\section*{Solution key: angular resistance law of a magnetic tunnel junction}

\textbf{Question.} Two ferromagnetic electrodes are separated by an insulating barrier. Their magnetizations enclose the angle $\theta$, with $0\le\theta\le\pi$. The junction has resistance $R_P$ in the parallel state, $\theta=0$, and $R_{AP}>R_P$ in the antiparallel state, $\theta=\pi$. Show that the conductance is linear in $\cos\theta$, find $R(\theta)$, identify the mean of $R_P$ and $R_{AP}$ that appears at a right angle, and apply the result to a field sensor with CoFeB electrodes and an MgO barrier.

\textbf{Premises and conventions.}
\begin{enumerate}
\item The left and right electrodes are uniformly magnetized along the unit vectors $\mathbf n_1$ and $\mathbf n_2$, so that $\mathbf n_1\cdot\mathbf n_2=\cos\theta$.
\item Electrons are independent, and spin--orbit coupling is absent. The Hamiltonian of electrode $i$ with its adjoining barrier is
\begin{equation}
H_i=-\frac{\hbar^2}{2m_e}\nabla^2+U_i(\mathbf r)+\Delta_i(\mathbf r)\,\boldsymbol\sigma\cdot\mathbf n_i ,\qquad i=1,2,
\label{eq:ham}
\end{equation}
where the real functions $U_i$ and $\Delta_i$ do not depend on the direction $\mathbf n_i$, and $\boldsymbol\sigma$ is the vector of Pauli matrices. A surface $S$ inside the barrier divides space. The full Hamiltonian $H$ equals $H_1$ to the left of $S$ and $H_2$ to the right.
\item Tunnelling is treated by the golden rule, at lowest order in the coupling. Each electrode is in thermal equilibrium at the same temperature $T>0$.
\item The conductance is the zero-bias limit $G=\lim_{V\to0}I/V$, and $R=1/G$ is the resistance of the junction alone. The elementary charge is $e>0$.
\end{enumerate}

\subsection*{(a) Separation of the spin factor [5 marks]}

The operator $\boldsymbol\sigma\cdot\mathbf n_i$ commutes with $H_i$. The eigenstates can therefore be chosen as products of a spatial function and a spinor $\chi_s(\mathbf n_i)$ that satisfies $\boldsymbol\sigma\cdot\mathbf n_i\,\chi_s=s\chi_s$ with $s=\pm1$. On the left and right they are
\begin{equation}
\Phi_{ks}=\varphi_{ks}(\mathbf r)\,\chi_s(\mathbf n_1),\qquad
\Psi_{qs'}=\psi_{qs'}(\mathbf r)\,\chi_{s'}(\mathbf n_2).
\end{equation}
The spatial functions obey scalar equations in which $\boldsymbol\sigma\cdot\mathbf n_i$ is replaced by $s$ or $s'$. These equations contain no $\mathbf n_i$, so the spatial functions and their energies are independent of $\theta$.

The perturbation that carries a left state into a right state is $H-H_1$. It vanishes to the left of $S$. For states of equal energy $E$, the matrix element is an integral over the region $\Omega$ to the right of $S$:
\begin{equation}
M=\int_\Omega \Psi^\dagger(H-H_1)\Phi\,d^3r
=\int_\Omega \Psi^\dagger(H-E)\Phi\,d^3r .
\end{equation}
In $\Omega$ the function $\Psi$ satisfies $(H-E)\Psi=0$, because $H=H_2$ there. Hence the integral of $[(H-E)\Psi]^\dagger\Phi$ is zero and may be subtracted. The terms with $U_2$, $\Delta_2$ and $E$ are local and Hermitian, and they cancel in the difference. What remains is
\begin{equation}
M=-\frac{\hbar^2}{2m_e}\int_\Omega
\left[\Psi^\dagger\nabla^2\Phi-(\nabla^2\Psi^\dagger)\Phi\right]d^3r .
\end{equation}
Green's theorem turns this into a surface integral. Take $\Phi$ to vanish at the far end of $\Omega$, and impose periodic conditions at the sides, so that the integral over $S$ survives. With $d\mathbf S$ pointing from left to right, which is opposite to the outward normal of $\Omega$,
\begin{equation}
M=\frac{\hbar^2}{2m_e}\int_S d\mathbf S\cdot
\left[\Psi^\dagger\nabla\Phi-(\nabla\Psi^\dagger)\Phi\right]
=t^{ss'}_{kq}\;\chi_{s'}^\dagger(\mathbf n_2)\,\chi_s(\mathbf n_1).
\label{eq:matrix}
\end{equation}
The spatial amplitude is
\begin{equation}
t^{ss'}_{kq}=\frac{\hbar^2}{2m_e}\int_S d\mathbf S\cdot
\left[\psi_{qs'}^*\nabla\varphi_{ks}-(\nabla\psi_{qs'}^*)\varphi_{ks}\right].
\end{equation}
It may depend on both spin labels, but it does not depend on $\theta$. The whole angular dependence lies in the spinor overlap.

\subsection*{(b) Angular dependence of the overlap [3 marks]}

The projector on $\chi_s(\mathbf n)$ is $P_s(\mathbf n)=\tfrac12(1+s\,\boldsymbol\sigma\cdot\mathbf n)$, since it gives one on $\chi_s$ and zero on $\chi_{-s}$. The squared overlap is the trace of two projectors:
\begin{align}
\left|\chi_{s'}^\dagger(\mathbf n_2)\chi_s(\mathbf n_1)\right|^2
&=\operatorname{Tr}\left[P_s(\mathbf n_1)P_{s'}(\mathbf n_2)\right]\nonumber\\
&=\tfrac14\operatorname{Tr}\left[1+s\,\boldsymbol\sigma\cdot\mathbf n_1
+s'\boldsymbol\sigma\cdot\mathbf n_2
+ss'(\boldsymbol\sigma\cdot\mathbf n_1)(\boldsymbol\sigma\cdot\mathbf n_2)\right].
\end{align}
The unit matrix has trace 2, each Pauli matrix has trace 0, and $\operatorname{Tr}(\sigma_i\sigma_j)=2\delta_{ij}$. Therefore
\begin{equation}
\left|\chi_{s'}^\dagger(\mathbf n_2)\chi_s(\mathbf n_1)\right|^2
=\tfrac12\left(1+ss'\cos\theta\right).
\label{eq:overlap}
\end{equation}
For equal labels this is $\cos^2(\theta/2)$, and for opposite labels it is $\sin^2(\theta/2)$.

\subsection*{(c) Conductance linear in $\cos\theta$ [5 marks]}

Measure the energies $\varepsilon_{ks}$ and $\varepsilon_{qs'}$ from the electrochemical potential of their own electrode. The occupation is then $f(\varepsilon)=1/(e^{\varepsilon/k_BT}+1)$ on both sides. Let the bias raise the electron energies on the left by $eV$ relative to the right. Let $I$ be $e$ times the net number of electrons that pass from left to right per unit time.

The forward rate carries the factor $f(\varepsilon_{ks})[1-f(\varepsilon_{qs'})]$, and the backward rate carries $f(\varepsilon_{qs'})[1-f(\varepsilon_{ks})]$. Their difference is $f(\varepsilon_{ks})-f(\varepsilon_{qs'})$. The golden rule gives
\begin{equation}
I=\frac{2\pi e}{\hbar}\sum_{ss'}\sum_{kq}|M|^2
\left[f(\varepsilon_{ks})-f(\varepsilon_{qs'})\right]
\delta(\varepsilon_{ks}+eV-\varepsilon_{qs'}).
\end{equation}
The delta function sets $\varepsilon_{qs'}=\varepsilon_{ks}+eV$, and to first order in $V$
\begin{equation}
f(\varepsilon_{ks})-f(\varepsilon_{ks}+eV)=-f'(\varepsilon_{ks})\,eV .
\end{equation}
This factor vanishes at $V=0$, so the other factors enter the linear response with their zero-bias values. Inserting \eqref{eq:matrix} and \eqref{eq:overlap} yields
\begin{equation}
G(\theta)=\sum_{ss'}\tfrac12(1+ss'\cos\theta)\,G_{ss'},
\label{eq:channels}
\end{equation}
with the angle-independent channel conductances
\begin{equation}
G_{ss'}=\frac{2\pi e^2}{\hbar}\sum_{kq}|t^{ss'}_{kq}|^2
\left[-f'(\varepsilon_{ks})\right]\delta(\varepsilon_{ks}-\varepsilon_{qs'})\ge0 .
\end{equation}

At $\theta=0$ the channels with equal labels remain, and at $\theta=\pi$ those with opposite labels remain:
\begin{equation}
G_P=G_{++}+G_{--},\qquad G_{AP}=G_{+-}+G_{-+}.
\end{equation}
Collecting the four terms of \eqref{eq:channels} gives
\begin{equation}
G(\theta)=\frac{G_P+G_{AP}}{2}+\frac{G_P-G_{AP}}{2}\cos\theta .
\label{eq:G}
\end{equation}
The derivation uses no factorization of $G_{ss'}$ into a left and a right density of states. The linear law therefore holds for any set of channel conductances within the premises.

\subsection*{(d) Resistance law and the right-angle value [5 marks]}

Insert $G_P=1/R_P$ and $G_{AP}=1/R_{AP}$ into \eqref{eq:G} and use the common denominator $2R_PR_{AP}$:
\begin{equation}
G(\theta)=\frac{R_P+R_{AP}+(R_{AP}-R_P)\cos\theta}{2R_PR_{AP}} .
\end{equation}
The numerator lies between $2R_P$ and $2R_{AP}$, so it is positive and the inverse exists:
\begin{equation}
\boxed{\;R(\theta)=\frac{2R_PR_{AP}}{R_P+R_{AP}+(R_{AP}-R_P)\cos\theta}\;}
\label{eq:R}
\end{equation}
The limits are correct. At $\theta=0$ the denominator is $2R_{AP}$ and $R=R_P$. At $\theta=\pi$ it is $2R_P$ and $R=R_{AP}$.

At $\theta=\pi/2$ the cosine vanishes, and
\begin{equation}
R_\perp=\frac{2R_PR_{AP}}{R_P+R_{AP}}
=\left[\frac12\left(\frac1{R_P}+\frac1{R_{AP}}\right)\right]^{-1}.
\label{eq:perp}
\end{equation}
This is the harmonic mean of $R_P$ and $R_{AP}$. The conductance at a right angle is the arithmetic mean of $G_P$ and $G_{AP}$, and inversion turns that mean into a harmonic one.

To compare with the arithmetic mean $A=(R_P+R_{AP})/2$, define the contrast
\begin{equation}
p=\frac{R_{AP}-R_P}{R_{AP}+R_P},\qquad 0<p<1 .
\end{equation}
Since $(R_P+R_{AP})^2-(R_{AP}-R_P)^2=4R_PR_{AP}$, it follows that
\begin{equation}
R_\perp=A(1-p^2),\qquad R(\theta)=\frac{R_\perp}{1+p\cos\theta}.
\label{eq:compact}
\end{equation}
An answer that interpolates the resistance linearly, $R_{\rm lin}(\theta)=A(1-p\cos\theta)$, has the correct end points but differs between them:
\begin{equation}
R_{\rm lin}-R
=A\,\frac{(1-p^2\cos^2\theta)-(1-p^2)}{1+p\cos\theta}
=\frac{A\,p^2\sin^2\theta}{1+p\cos\theta}.
\label{eq:diff}
\end{equation}
The difference is positive for $0<\theta<\pi$, so the linear interpolation overestimates $R$ at every intermediate angle. At a right angle the excess is $Ap^2$.

The junction does reach the resistance $A$, but at another angle $\theta_A$. Setting $R(\theta_A)=A$ in \eqref{eq:compact} gives $1+p\cos\theta_A=1-p^2$, hence
\begin{equation}
\cos\theta_A=-p .
\label{eq:thetaA}
\end{equation}
This angle is obtuse because $p>0$.

With the magnetoresistance ratio $\tau=(R_{AP}-R_P)/R_P$, one has $R_{AP}=(1+\tau)R_P$, and the same results read
\begin{equation}
p=\frac{\tau}{2+\tau},\qquad
R_\perp=\frac{2(1+\tau)}{2+\tau}\,R_P .
\label{eq:tau}
\end{equation}

\subsection*{(e) Response of a sensor biased at a right angle [4 marks]}

Let the reference magnetization be fixed. Let the free layer be a single domain of magnetization $M_s$ that rotates in the film plane, with its easy axis perpendicular to the reference direction. A field $B=\mu_0H$ is applied along the reference direction. With the anisotropy constant $K>0$, the energy density is
\begin{equation}
w=K\cos^2\theta-M_sB\cos\theta
=K\left(\cos\theta-\frac{B}{B_K}\right)^2-\frac{KB^2}{B_K^2},
\qquad B_K=\frac{2K}{M_s}.
\end{equation}
For $|B|\le B_K$ the square can be made zero, and the minimum lies at $\cos\theta=B/B_K$. At zero field the magnetizations are perpendicular. If the free layer rests at this minimum, \eqref{eq:compact} becomes
\begin{equation}
R(B)=\frac{R_\perp}{1+pB/B_K},\qquad
G(B)=\frac{1}{R_\perp}\left(1+p\,\frac{B}{B_K}\right).
\label{eq:RB}
\end{equation}
The conductance is linear in the field, while the resistance is not. Put $x=p|B|/B_K$. Reversing the field gives conductance changes of equal size $x/R_\perp$, but the resistance changes are
\begin{equation}
R(-|B|)-R_\perp=\frac{x}{1-x}R_\perp,\qquad
R_\perp-R(|B|)=\frac{x}{1+x}R_\perp .
\end{equation}
For $B\neq0$ the rise exceeds the fall, since $0<x<1$.

The linear interpolation also produces a false zero-field reading. A reader who equates the measured $R_\perp$ with $A(1-pB_{\rm false}/B_K)$ obtains, from $R_\perp=A(1-p^2)$,
\begin{equation}
B_{\rm false}=p\,B_K .
\label{eq:false}
\end{equation}

\subsection*{(f) Numerical illustration [4 marks]}

A model CoFeB/MgO/CoFeB sensor obeys the premises above and has the given magnetoresistance ratio $\tau=$ 150\,\%. Its parallel resistance is assumed to be $R_P=$ 1000 $\Omega$, and its anisotropy field is assumed to be $B_K=$ 10 mT. The applied field has the given magnitude 2 mT.

The antiparallel resistance is $R_{AP}=(1+\tau)R_P=$ 2500.0 $\Omega$, and \eqref{eq:tau} gives $p=$ 0.4286. At zero field the magnetizations are perpendicular, and \eqref{eq:perp} gives
\[
R_\perp=\text{1428.6}\ \Omega .
\]
The arithmetic mean is $A=$ 1750.0 $\Omega$, which is too high by 321.4 $\Omega$. By \eqref{eq:thetaA}, the junction reaches the resistance $A$ at $\theta_A=$ 115.4 degrees. Equation \eqref{eq:RB} then gives the response to the field:

\begin{center}
\begin{tabular}{cccc}
$B$ (mT) & $\cos\theta$ & $R$ ($\Omega$) & $G/G_P$\\
\hline
$-$2 & -0.20 & 1562.5 & 0.640\\
0 & 0 & 1428.6 & 0.700\\
$+$2 & 0.20 & 1315.8 & 0.760
\end{tabular}
\end{center}

The resistance rises by 133.9 $\Omega$ for the negative field and falls by 112.8 $\Omega$ for the positive field, while the two conductance steps are equal. If the zero-field resistance were interpreted with the linear interpolation, \eqref{eq:false} would give a false field of 4.29 mT. The harmonic mean in \eqref{eq:perp} assigns the same reading to zero field.

The angle $\theta$ runs from the parallel to the antiparallel state in the plot of $R(\theta)$ and its linear interpolation $R_{\rm lin}(\theta)$, with $\tau=$ 150\,\% and $R_P=$ 1000 $\Omega$ held fixed. The two curves share their end points, but the interpolation lies above $R(\theta)$ at every angle between them. It reaches the arithmetic mean $A$ at a right angle, whereas the junction reaches it only at $\theta_A=$ 115.4 degrees.

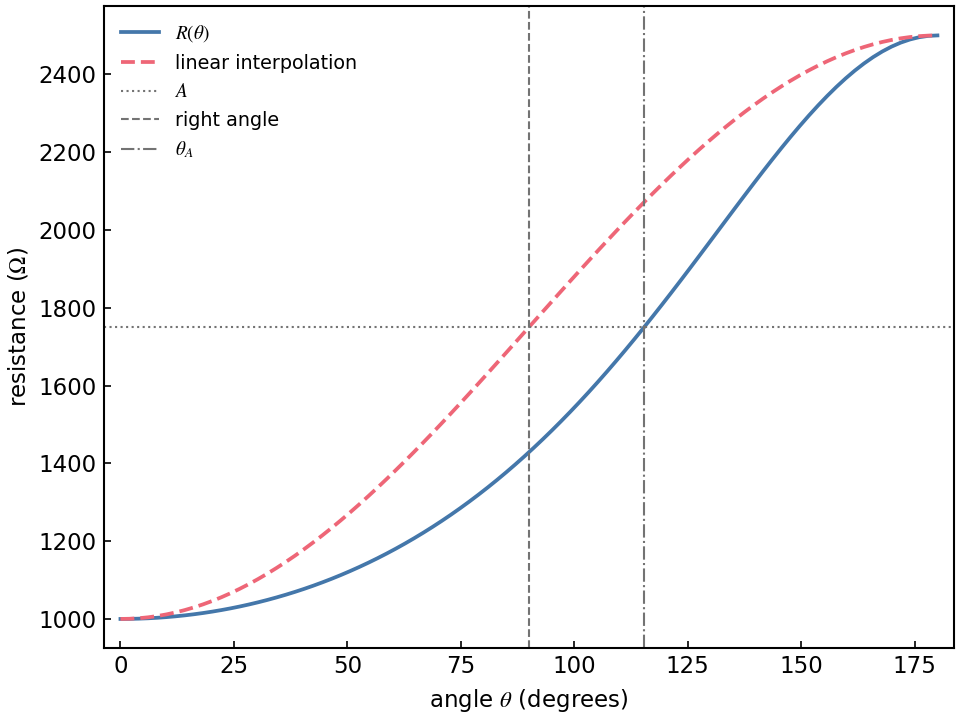

